# Channel charge lost to an acceptor-doped buffer

Dear colleague,

Your magnesium-doped GaN buffer takes electrons out of the channel, and the amount follows from one charge balance:

$$
q n_s=\sigma-\frac{\varepsilon_b}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right)-\sqrt{2\varepsilon_s q N_A\psi}.
$$

Below I derive it twice, first by following the band edge through the stack and then by minimising an energy. After that I list what each route assumes and put in numbers for a model of your structure.

## Symbols and signs

The coordinate $x$ runs from the gate into the buffer. The gate metal ends at $x=-d$, the barrier fills $-d<x<0$, and GaN fills $x>0$. The elementary charge $q$ is positive, and $F$ is the electric field along $+x$.

- $n_s$ is the number of channel electrons per area.
- $\varepsilon_b$ and $\varepsilon_s$ are the permittivities of barrier and buffer.
- $\sigma=P_b-P_s$ is the polarisation charge per area at the interface, where $P_b$ and $P_s$ are the fixed polarisations of barrier and buffer along $+x$. I take $\sigma>0$.
- $q\phi_b$ is the height of the barrier's conduction-band edge above the gate Fermi level, at the metal.
- $\Delta E_c$ is the step by which the conduction-band edge drops on passing from barrier to GaN.
- $E_F$ is the height of the channel Fermi level above the GaN conduction-band edge at $x=0$.
- $N_A$ is the uniform density of ionised acceptors in the depleted buffer.
- $\psi$ is the part of the buffer's band bending, in volts, that the acceptor charge produces.

Gate and channel are connected, so they share one Fermi level, which is the zero of energy. The barrier holds no charge in its interior.

The depletion approximation reads as follows. For $0<x<W$ every acceptor carries the charge $-q$ and there are no holes. For $x>W$ the buffer is neutral and free of field. The buffer is thicker than $W$.

## First derivation: following the band edge

**Charge balance.** The displacement is $D=\varepsilon F+P$. It is continuous across the interface when the free charge is counted on the GaN side, behind the interface plane. Hence

$$
\varepsilon_s F(0^+)-\varepsilon_b F_b=P_b-P_s=\sigma ,
$$

where $F_b$ is the barrier field, which is uniform because the barrier interior is uncharged.

Let the channel electrons have a density $n(x)$ that vanishes before $x=W$ and integrates to $n_s$. In the depleted buffer Gauss's law is

$$
\varepsilon_s\frac{dF}{dx}=-q\,n(x)-qN_A,\qquad F(W)=0 .
$$

Integration from $x$ to $W$ gives

$$
F(x)=\frac{q}{\varepsilon_s}\left[\int_x^W n(x')\,dx'+N_A(W-x)\right].
$$

At $x=0^+$ this becomes $\varepsilon_sF(0^+)=q n_s+qN_AW$. Inserting it in the interface condition yields

$$
q n_s=\sigma+\varepsilon_bF_b-qN_AW. \tag{1}
$$

**Barrier field.** An electron has the charge $-q$, so the band edge obeys $dE_c/dx=qF$. Start at the metal, where $E_c=q\phi_b$. Crossing the barrier adds $qF_bd$, and passing into GaN subtracts $\Delta E_c$. The edge must then lie $E_F$ below the common Fermi level:

$$
q\phi_b+qF_bd-\Delta E_c=-E_F .
$$

Therefore

$$
F_b=-\frac1d\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right). \tag{2}
$$

**Depletion charge.** The total band bending in the buffer, expressed in volts, is the integral of $F$ from $0$ to $W$. For the electron term, exchange the order of integration:

$$
\int_0^W\!dx\int_x^W\! n(x')\,dx'=\int_0^W x'\,n(x')\,dx'=n_s\bar x ,
$$

where $\bar x$ is the mean distance of the channel electrons from the interface. The acceptor term gives $N_AW^2/2$. So

$$
\psi_{\rm tot}=\frac{q n_s\bar x}{\varepsilon_s}+\frac{qN_AW^2}{2\varepsilon_s}.
$$

The first part is the bending made by the channel electrons themselves. The second is the bending made by the acceptors, and this is $\psi$:

$$
\psi=\psi_{\rm tot}-\frac{q n_s\bar x}{\varepsilon_s}=\frac{qN_AW^2}{2\varepsilon_s}.
$$

Solving for $W$ and multiplying by $qN_A$ gives

$$
qN_AW=\sqrt{2\varepsilon_sqN_A\psi}. \tag{3}
$$

Equations (2) and (3), inserted in (1), give the result stated at the top.

The balance has a direct reading. With the barrier voltage held fixed, (2) fixes $F_b$, and (1) then fixes the sum $n_s+N_AW$. Each electron bound to a depleted acceptor is one electron fewer in the channel.

## Second derivation: minimising an energy

Here I do not follow the band edge through the biased structure. I let the channel density $n$ and the depletion width $W$ vary freely and ask which pair minimises the energy per area, with the work of the electrodes included. The channel electrons are treated as a sheet at $x=0^+$, so $\bar x=0$.

To cover any band bending, let a buffer contact be held at a voltage $V_r$ below the channel. The Fermi level of the neutral buffer then lies at $+qV_r$.

**Field energy.** Gauss's law with a field-free deep buffer gives

$$
\varepsilon_bF_b=qn+qN_AW-\sigma,\qquad \varepsilon_sF(x)=qN_A(W-x)
$$

in the barrier and behind the electron sheet. Since $P$ is fixed, building up a field costs $\int F\,dD=\varepsilon F^2/2$ per volume. Integrated over barrier and depletion layer, this is

$$
U=\frac{d}{2\varepsilon_b}\left(qn+qN_AW-\sigma\right)^2+\frac{q^2N_A^2W^3}{6\varepsilon_s}.
$$

**Energy of the electrons.** With all fields set to zero, the GaN band edge lies $q\phi_b-\Delta E_c$ above the gate Fermi level. Placing $n$ electrons in the channel costs this amount for each of them, plus an internal energy $u(n)$. The slope $u'(n)=E_F$ is the Fermi level measured from the band edge.

Let $G$ be the distance from the Fermi level of the neutral buffer up to its conduction-band edge. Depleting a slab puts one electron per acceptor into the slab at the energy $G$ below the band edge. The buffer contact supplies that electron at $qV_r$, which is subtracted. The function to be minimised is thus

$$
\Omega(n,W)=U+n(q\phi_b-\Delta E_c)+u(n)+N_AW\,(q\phi_b-\Delta E_c-G-qV_r).
$$

**Varying the channel density.** Setting $\partial\Omega/\partial n=0$ gives

$$
\frac{qd}{\varepsilon_b}\left(qn+qN_AW-\sigma\right)+q\phi_b-\Delta E_c+E_F=0 .
$$

Solved for $qn$, with $n=n_s$ at the minimum, this is

$$
qn_s=\sigma-\frac{\varepsilon_b}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right)-qN_AW. \tag{4}
$$

**Varying the depletion width.** Setting $\partial\Omega/\partial W=0$ and dividing by $N_A$ gives

$$
\frac{qd}{\varepsilon_b}\left(qn+qN_AW-\sigma\right)+\frac{q^2N_AW^2}{2\varepsilon_s}+q\phi_b-\Delta E_c-G-qV_r=0 .
$$

Subtracting the condition for $n$ removes the barrier terms:

$$
\frac{qN_AW^2}{2\varepsilon_s}=\frac{G+E_F}{q}+V_r. \tag{5}
$$

The right-hand side is the band bending. The edge lies at $-E_F$ in the channel and at $qV_r+G$ in the neutral buffer, and the difference divided by $q$ is $\psi$. Hence $qN_AW=\sqrt{2\varepsilon_sqN_A\psi}$, and (4) becomes the stated result.

**It is a minimum.** Write $a=q^2d/\varepsilon_b$ and $b=q^2W/\varepsilon_s$. The second derivatives are

$$
\Omega_{nn}=a+u'',\qquad \Omega_{WW}=N_A^2(a+b),\qquad \Omega_{nW}=N_Aa ,
$$

and their determinant is

$$
\Omega_{nn}\Omega_{WW}-\Omega_{nW}^2=N_A^2\left[ab+u''(a+b)\right].
$$

For $u''\ge0$ and $W>0$ both $\Omega_{nn}$ and the determinant are positive, so the stationary point is a minimum.

## What each route assumes

Both routes share these premises:

- The layers are flat, laterally uniform and abrupt.
- The permittivities are linear and the polarisations fixed.
- The barrier interior is uncharged.
- Gate and channel share one Fermi level.
- The buffer obeys the depletion approximation with uniform $N_A$ and is thicker than $W$.

**The band-edge route** adds nothing about how the buffer reached its state. It accepts any electron profile $n(x)$ that ends inside the depletion layer, and it takes $E_F$ and $\psi$ as the values that belong to the actual state. In return it does not predict $\psi$. If you infer $\psi$ from a total band bending, subtract $qn_s\bar x/\varepsilon_s$ first.

**The energy route** assumes more:

- The channel is a sheet at the interface.
- Its internal energy depends on $n$ alone, and not on $W$.
- Each depleted acceptor takes its electron at the same depth $G$.
- The depletion edge is in equilibrium with the buffer contact.

In return it delivers $\psi$ through (5).

The balance itself does not need the last of these premises. Suppose the acceptor charge is frozen at some width $W$ and the buffer beyond $W$ is free of field, while the channel still exchanges electrons with its contacts. Then $\Omega$ may be varied with respect to $n$ but not $W$. Condition (4) follows as before, and (5) is no longer imposed. The balance holds with $\psi$ defined as $qN_AW^2/(2\varepsilon_s)$, which is set by the frozen charge.

## Numbers for a model of your buffer

Take your acceptor density, 5 × 10¹⁶ cm$^{-3}$, as fully ionised in the depletion layer. The rest of the structure is a model with assumed parameters:

| Assumed parameter | Value |
|---|---|
| barrier thickness $d$ | 20 nm |
| relative permittivity of the barrier | 9 |
| relative permittivity of the buffer | 10 |
| polarisation charge $\sigma/q$ | 1.2 × 10¹³ cm$^{-2}$ |
| gate barrier $\phi_b$ | 1.2 V |
| band step $\Delta E_c$ | 0.4 eV |
| Fermi-level depth $G$ in the neutral buffer | 3.2 eV |
| subband bottom $\epsilon_0$ above the band edge | 0.1 eV |
| effective mass $m^*$ in electron masses | 0.2 |

For the channel I assume one parabolic, spin-degenerate subband at zero temperature, located at $x=0^+$, with $\epsilon_0$ independent of density. A filled circle of radius $k_F$ in the plane of wavevectors holds $n_s=k_F^2/(2\pi)$ electrons per area, so

$$
E_F=\epsilon_0+\kappa n_s,\qquad \kappa=\frac{\pi\hbar^2}{m^*}.
$$

With $V_r=0$, equation (5) gives $\psi=(G+E_F)/q$. Since $E_F$ contains $n_s$, the balance has to be solved for $n_s$ self-consistently. The solution is:

- channel Fermi level $E_F$: 0.198 eV
- band bending $\psi$: 3.40 V
- depletion width $W$: 274 nm
- electrons withheld by the gate term: 2.48 × 10¹² cm$^{-2}$
- electrons bound to acceptors, $N_AW$: 1.37 × 10¹² cm$^{-2}$
- channel density $n_s$: 8.15 × 10¹² cm$^{-2}$

**The net loss.** Compare this with the same structure at $N_A=0$, whose channel density is $n_0$. Subtracting the two balances, and using the linear $E_F(n_s)$, gives

$$
n_0-n_s=\frac{N_AW}{1+r},\qquad r=\frac{\varepsilon_b\kappa}{q^2d}.
$$

The loss is smaller than $N_AW$ because a thinner electron population has a lower $E_F$, which weakens the gate term. In the model $r$ is 0.0298, $n_0$ is 9.48 × 10¹² cm$^{-2}$, and the loss is 1.33 × 10¹² cm$^{-2}$, or 14.0 percent of $n_0$.

Repeating the solution at a lower and a higher doping gives:

| $N_A$ (cm$^{-3}$) | $W$ (nm) | $n_s$ (cm$^{-2}$) | loss $n_0-n_s$ (cm$^{-2}$) |
|---|---|---|---|
| 10¹⁶ | 614 | 8.88 × 10¹² | 5.96 × 10¹¹ |
| 5 × 10¹⁶ | 274 | 8.15 × 10¹² | 1.33 × 10¹² |
| 2 × 10¹⁷ | 137 | 6.82 × 10¹² | 2.66 × 10¹² |

At fixed $\psi$ the bound charge grows as $\sqrt{N_A}$, so four times the doping binds twice the charge in half the width.

Repeating the self-consistent solution over a continuous range of $N_A$, with $V_r=0$ and the other parameters as in the model, gives the channel density $n_s$ and the bound density $N_AW$ plotted here. At low doping $n_s$ stays close to $n_0$, and it falls ever further below as the acceptors bind more electrons. Beyond the crossing of the two curves, more electrons are bound to acceptors than remain in the channel.

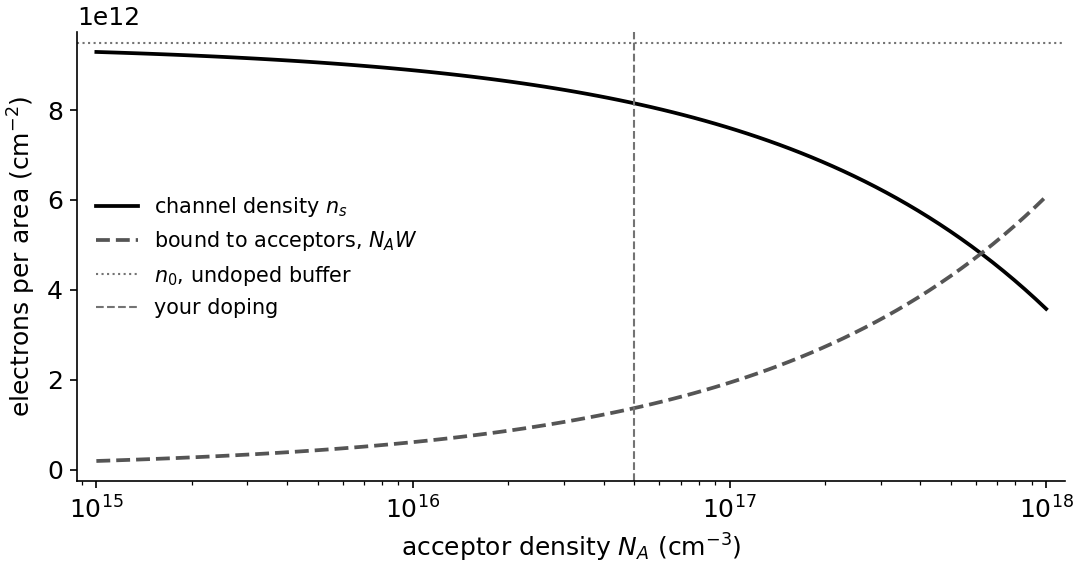

**The slope with buffer voltage.** Vary the buffer voltage $V_r$ slowly enough for the depletion edge to follow. Differentiating the square root in the balance with respect to $\psi$ gives $\varepsilon_s/W$, and (5) gives $d\psi=dV_r+\kappa\,dn_s/q$. Collecting the terms in $dn_s$ yields

$$
\frac{dn_s}{dV_r}=-\frac{\varepsilon_s}{qW}\,\frac{1}{1+r+r_s},\qquad r_s=\frac{\varepsilon_s\kappa}{q^2W}.
$$

At $V_r=0$ the model channel loses 1.95 × 10¹¹ electrons per cm$^2$ for each volt of additional buffer bias, as the initial slope.